# Bridging probability for randomly tilted lognormal whiskers

A straight whisker on a tin finish reaches a facing conductor when its length, projected on the surface normal, is at least as large as the gap. With length and tilt both random, the chance of bridging is an average over the two. We first find that chance for a whisker of known length and average it over a lognormal length distribution. We then extend the result to a plate of finite width and to a surface that carries many whiskers.

## Premises and notation

1. **Geometry.** The finish is a plane. The facing conductor, called the plate, is a parallel plane at distance $g>0$. The plate is unbounded until the section on finite width.
2. **Shape.** A whisker is a straight segment of zero thickness with its root on the finish. Its length $L$ is the length it would have, at the time considered, with no plate in the way. It does not bend. Bridging means that this segment meets the plate.
3. **Direction.** The direction is isotropic over the outward hemisphere: equal solid angles are equally probable. The tilt $\theta$ is measured from the outward normal, with $0\le\theta\le\pi/2$, and the azimuth is $\psi$.
4. **Length.** The natural logarithm $\ln(L/\ell_0)$ is normal with mean $m$ and standard deviation $s>0$, where $\ell_0$ is a chosen unit of length. $L$ is measured along the whisker.
5. **Independence.** Length and direction are statistically independent.

The standard normal density and its cumulative distribution are

$$
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(x)=\int_{-\infty}^{x}\varphi(z)\,dz .
$$

Because $\varphi$ is even, an upper tail can be written as

$$
\int_x^\infty\varphi(z)\,dz=\Phi(-x). \tag{1}
$$

Premise 4 is equivalent to

$$
L=L_{50}\,e^{sZ},\qquad L_{50}=\ell_0\,e^{m}, \tag{2}
$$

where $Z$ is a standard normal variable. Half of the values of $Z$ are negative, so $L_{50}$ is the median length. We write $f(x)$ for the probability density of $L$, and $S(x)$ for the probability that $L$ is at least $x$. Equations (1) and (2) give

$$
S(x)=\Phi\!\left[-\frac{\ln(x/L_{50})}{s}\right],\qquad f(x)=-\frac{dS}{dx}=\frac{1}{sx}\,\varphi\!\left[\frac{\ln(x/L_{50})}{s}\right]. \tag{3}
$$

## Derivation

### Step 1: the bridging condition

By premise 2, the point at distance $x$ along a whisker lies at height $x\cos\theta$ above the finish. The tip is therefore its highest point, at height $L\cos\theta$. The whisker passes through every height between zero and that of its tip, so meeting the plate is equivalent to

$$
LU\ge g,\qquad U=\cos\theta . \tag{4}
$$

The azimuth does not enter, because the plate is unbounded and parallel to the finish. The quantity we want is the probability $P$ of the event (4) for one whisker.

### Step 2: the cosine of the tilt is uniform

The element of solid angle is $\sin\theta\,d\theta\,d\psi$, and the hemisphere has solid angle $2\pi$. By premise 3, the probability of a direction within that element is $\sin\theta\,d\theta\,d\psi/(2\pi)$. For $0\le u\le1$, the event $U\ge u$ is the cone $\theta\le\arccos u$, whose probability is

$$
\Pr(U\ge u)=\frac{1}{2\pi}\int_0^{2\pi}d\psi\int_0^{\arccos u}\sin\theta\,d\theta=1-u . \tag{5}
$$

Hence $U$ is uniform on the interval from 0 to 1. The tilt itself has density $\sin\theta$, which gives more weight to directions near the surface than to directions near the normal. Setting $u=1/2$ in (5) shows that half of all whiskers are tilted by more than $\pi/3$.

### Step 3: a whisker of known length

Fix the length at $L=x$. By premise 5, this leaves the distribution of $U$ unchanged, and condition (4) becomes $U\ge g/x$. If $x<g$, the condition cannot be met, since $U\le1$. If $x\ge g$, equation (5) applies with $u=g/x$. Thus

$$
\Pr(\text{bridge}\mid L=x)=
\begin{cases}
0, & x<g,\\[2pt]
1-\dfrac{g}{x}, & x\ge g .
\end{cases} \tag{6}
$$

A whisker as long as the gap has zero probability of bridging, because its cone of successful directions has shrunk to the normal. A whisker twice as long as the gap bridges with probability $1/2$.

### Step 4: the average over lengths

The law of total probability weights (6) with the length density:

$$
P=\int_g^\infty\left(1-\frac{g}{x}\right)f(x)\,dx=Q-B, \tag{7}
$$

where

$$
Q=\int_g^\infty f(x)\,dx,\qquad B=g\int_g^\infty\frac{f(x)}{x}\,dx . \tag{8}
$$

Here $Q$ is the probability that a whisker is long enough to span the gap. It equals the bridging probability of whiskers that all stand upright. The term $B$ is the probability that a whisker is long enough but is tilted too far to reach the plate.

### Step 5: the first integral

Substitute $x=L_{50}e^{sz}$, so that $f(x)\,dx=\varphi(z)\,dz$ by (3). The lower limit $x=g$ becomes $z=a$, with

$$
a=\frac{\ln(g/L_{50})}{s},\qquad\text{so that}\qquad \frac{g}{L_{50}}=e^{as}. \tag{9}
$$

The number $a$ states how many standard deviations the logarithm of the gap lies above the mean logarithm of the length. Equation (1) then gives

$$
Q=\int_a^\infty\varphi(z)\,dz=\Phi(-a). \tag{10}
$$

### Step 6: the second integral

The same substitution turns $1/x$ into $e^{-sz}/L_{50}$:

$$
B=\frac{g}{L_{50}}\int_a^\infty e^{-sz}\varphi(z)\,dz .
$$

Completing the square in the exponent,

$$
-\frac{z^2}{2}-sz=-\frac{(z+s)^2}{2}+\frac{s^2}{2},
$$

gives the identity

$$
e^{-sz}\varphi(z)=e^{s^2/2}\,\varphi(z+s). \tag{11}
$$

The weight $1/x$ thus moves the centre of the Gaussian to $z=-s$, toward shorter whiskers, and multiplies it by $e^{s^2/2}$. With the new variable $z+s$, the lower limit becomes $a+s$, and (1) yields

$$
B=\frac{g}{L_{50}}\,e^{s^2/2}\,\Phi(-a-s). \tag{12}
$$

### Result

Inserting (10) and (12) in (7) gives the bridging probability of one whisker:

$$
\boxed{\,P(g)=\Phi(-a)-\frac{g}{L_{50}}\,e^{s^2/2}\,\Phi(-a-s)\,} \tag{13}
$$

To express it through $m$, let $g$ stand for the numerical value of the gap in the unit $\ell_0$. Then $-a=(m-\ln g)/s$, the ratio of gap to median is $g\,e^{-m}$, and

$$
P=\Phi\!\left[\frac{m-\ln g}{s}\right]-g\,\exp\!\left(-m+\frac{s^2}{2}\right)\Phi\!\left[\frac{m-s^2-\ln g}{s}\right]. \tag{14}
$$

A change of unit shifts $m$ and $\ln g$ by the same amount and leaves (14) unchanged. The probability is a function of two pure numbers, $g/L_{50}$ and $s$. Under premises 1 to 5 it holds for every $g>0$ and $s>0$.

## The same result with the direction fixed first

Fix $U=u$ instead of the length. Condition (4) becomes $L\ge g/u$, which by independence has probability $S(g/u)$. Since $U$ is uniform,

$$
P(g)=\int_0^1 S\!\left(\frac{g}{u}\right)du . \tag{15}
$$

Substitute $x=g/u$ and integrate by parts, using $dS/dx=-f$:

$$
P(g)=g\int_g^\infty\frac{S(x)}{x^2}\,dx=S(g)-g\int_g^\infty\frac{f(x)}{x}\,dx .
$$

The boundary term at infinity vanishes because $S\le1$. The right side is $Q-B$, so the two orders of averaging agree.

## Consequences

### Limiting cases

The integrand of (7) is positive and smaller than $f(x)$ for $x>g$, so $0<P<Q$. As the gap grows without bound, $Q$ tends to zero and takes $P$ with it. As the gap closes, $a\to-\infty$ and $Q\to1$, while the factor $g/L_{50}$ sends $B$ to zero. Hence $P\to1$.

Now let $s\to0$ at a fixed gap. For $g<L_{50}$, both values of $\Phi$ in (13) tend to 1, and $P\to1-g/L_{50}$. For $g>L_{50}$, both tend to zero. For $g=L_{50}$, both tend to $1/2$ and the two terms cancel. These limits reproduce (6) for whiskers of the single length $L_{50}$.

### How much the tilt lowers the probability

Define the tilt factor $K=P/Q$. It is the fraction of sufficiently long whiskers that do bridge. To bound it, introduce the Mills ratio

$$
M(x)=\frac{\Phi(-x)}{\varphi(x)}=\int_0^\infty e^{-xt-t^2/2}\,dt ,
$$

where the integral follows from putting $z=x+t$ in (1). For $x>0$, the further substitution $v=xt$ gives

$$
xM(x)=\int_0^\infty\exp\!\left(-v-\frac{v^2}{2x^2}\right)dv . \tag{16}
$$

This integrand increases with $x$ and lies below $e^{-v}$. Therefore $xM(x)$ is an increasing function and is smaller than 1.

Equation (11) at $z=a$, together with (9), gives

$$
\frac{g}{L_{50}}\,e^{s^2/2}\,\varphi(a+s)=\varphi(a). \tag{17}
$$

The two terms of the result can therefore be written as $Q=\varphi(a)M(a)$ and $B=\varphi(a)M(a+s)$. For a gap larger than the median length, $a>0$, and (16) implies $(a+s)M(a+s)>aM(a)$. It follows that

$$
K=1-\frac{M(a+s)}{M(a)}<\frac{s}{a+s}\qquad(a>0). \tag{18}
$$

At fixed $s$ the bound tends to zero as the gap widens. The ratio $Q/P$, by which a count of all whiskers longer than the gap overstates bridging, then grows without limit.

### Dependence on gap and median length

Differentiate (13) with respect to $\ln g$, using $\partial a/\partial\ln g=1/s$. The first term contributes $-\varphi(a)/s$. The prefactor of the second term contributes $-B$. Its factor $\Phi(-a-s)$ contributes $+\varphi(a)/s$, by (17). The two Gaussian contributions cancel, leaving $\partial P/\partial\ln g=-B$. Because gap and median enter through their ratio,

$$
-\frac{\partial\ln P}{\partial\ln g}=\frac{\partial\ln P}{\partial\ln L_{50}}=\eta,\qquad \eta=\frac{B}{P}=\frac{1}{K}-1 . \tag{19}
$$

Since $B>0$, the probability falls strictly and continuously from 1 to 0 as the gap widens. Each target probability between these values therefore corresponds to one gap. Doubling the median length has the same effect as halving the gap.

### Dependence on the spread of lengths

At fixed gap and median, $\partial a/\partial s=-a/s$. Differentiating (10) and (12), and using (17) again, gives

$$
\frac{\partial Q}{\partial s}=\frac{a}{s}\,\varphi(a),\qquad
\frac{\partial B}{\partial s}=sB+\left(\frac{a}{s}-1\right)\varphi(a).
$$

Their difference is

$$
\frac{\partial P}{\partial s}=\varphi(a)-sB=\varphi(a)\,\bigl[1-sM(a+s)\bigr]. \tag{20}
$$

For $a\ge0$, equation (16) gives $M(a+s)<1/(a+s)\le1/s$, so the bracket is positive. When the gap is at least the median length, a broader length distribution with the same median raises the bridging probability.

## A plate of finite width

Consider the whiskers that bridge with a tilt larger than some angle $\theta_0$, and put $u_0=\cos\theta_0$. Their probability is the part of (15) with $u<u_0$. The substitution $u=u_0w$ reduces it to the function already found:

$$
\int_0^{u_0}S\!\left(\frac{g}{u}\right)du=u_0\int_0^1S\!\left(\frac{g/u_0}{w}\right)dw=u_0\,P\!\left(\frac{g}{u_0}\right). \tag{21}
$$

Now replace the unbounded plate by a finite part of the same plane. Suppose that it contains a disc of radius $R$ centred directly opposite the root. A whisker that reaches the plane crosses it at a distance $g\tan\theta$ from the centre of this disc. It crosses outside the disc when $\cos\theta<g/\rho$, where $\rho=\sqrt{g^2+R^2}$. By (21) with $u_0=g/\rho$, that event has probability $(g/\rho)P(\rho)$.

Every whisker that crosses inside the disc meets the finite plate, and every whisker that meets the finite plate reaches the plane. The bridging probability $P_{\text{plate}}$ therefore obeys

$$
P(g)-\frac{g}{\rho}\,P(\rho)\;\le\;P_{\text{plate}}\;\le\;P(g). \tag{22}
$$

The edges lower the probability by a fraction of at most

$$
\delta=\frac{g\,P(\rho)}{\rho\,P(g)} . \tag{23}
$$

We call a plate wide when $\delta$ is small compared with 1.

## A surface with many whiskers

Add a sixth premise. The number of whiskers on a facing area $A$ is Poisson distributed with mean $N=\nu A$, where $\nu$ is the mean number per unit area. Their lengths and directions are independent from whisker to whisker and independent of their number, and the whiskers do not obstruct one another.

Given $n$ whiskers, none bridges with probability $(1-P)^n$. Averaging over $n$ and summing the exponential series gives

$$
\sum_{n=0}^\infty e^{-N}\frac{N^n}{n!}(1-P)^n=e^{-N}e^{N(1-P)}=e^{-NP}.
$$

The expected number of bridges is $NP$, and the probability of at least one is

$$
P_{\text{any}}=1-e^{-NP}. \tag{24}
$$

Keeping $P_{\text{any}}$ at or below a target $\varepsilon$ is equivalent to

$$
P(g)\le-\frac{\ln(1-\varepsilon)}{N}. \tag{25}
$$

By (19), the gaps that satisfy this condition are those at or above the gap at which equality holds, provided the right side is smaller than 1.

## Numerical illustration: a connector shell facing a contact plate

A tin-plated connector shell lies 0.1 mm from a wide contact plate, and the median whisker length is 20 µm. We model the facing part of the shell as a plane and adopt all six premises. The remaining parameters are assumed:

- a logarithmic standard deviation $s$ of 0.8;
- a whisker density $\nu$ of 50 per mm² on a facing area $A$ of 4 mm²;
- a plate that extends at least $R$ = 0.5 mm in every direction from the point opposite each root.

The results below are those of this model.

**One whisker.** The gap is 5.0 times the median length. Equations (9) to (13) give the following values.

| Quantity | Value |
|---|---|
| $a=\ln(g/L_{50})/s$ | 2.012 |
| $Q=\Phi(-a)$ | 0.02212 |
| $(g/L_{50})\,e^{s^2/2}$ | 6.886 |
| $\Phi(-a-s)$ | 0.002463 |
| $B$, the product of the two preceding entries | 0.01696 |
| $P=Q-B$ | 0.00516 |

A whisker thus bridges with probability **0.516%**, although 2.21% of whiskers are longer than the gap. The tilt factor is $K$ = 0.233, below the bound of 0.285 from (18). Treating all whiskers as upright would overstate the probability by a factor of 4.29.

Half of all whiskers are tilted by more than $\pi/3$. Among those that bridge, (21) with $u_0=1/2$ puts this share at $P(2g)/[2P(g)]$, which is 3.7%. The edges lower $P$ by a fraction of at most $\delta$ = 1.5 × 10⁻⁴, less than one part in a thousand, so the plate is wide in the sense of (23).

**Sensitivity.** Equation (19) gives $\eta$ = 3.29. To first order, a fractional increase of the gap lowers $P$ by that multiple of the fraction. Equation (20) gives $\partial\ln P/\partial s$ = 7.59. Replacing the assumed $s$ by 0.6 gives a bridging probability of 0.0574%, and replacing it by 1.0 gives 1.64%. These two values differ by more than a factor of ten at the same median length and gap.

**The whole shell.** With $s$ back at 0.8, the facing area carries on average $N$ = 200 whiskers, and the expected number of bridges is 1.03. By (24), at least one bridge is present with probability 64.4%.

For a target $\varepsilon$ of 1%, condition (25) allows a probability per whisker of at most 5.03 × 10⁻⁵. Solving (13) for this value gives a gap of 0.313 mm, which is 3.13 times the present gap. By the upper bound in (22), this gap also meets the target for the finite plate.

The bridging probability $P$ falls ever further below the upright value $Q$ as the gap widens, as the plot of both against $g$ shows for $L_{50}$ = 20 µm and $s$ = 0.8. This curve of $P$ crosses the limit set by (25) at 0.313 mm. The curves for $s$ = 0.6 and 1.0 lie close to it at small gaps but fan out at large ones, so the required gap depends strongly on the assumed spread of lengths.

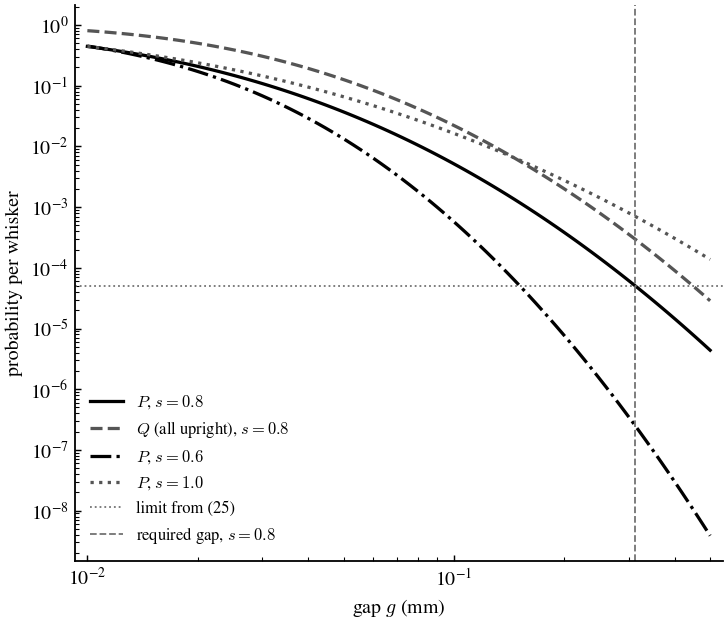

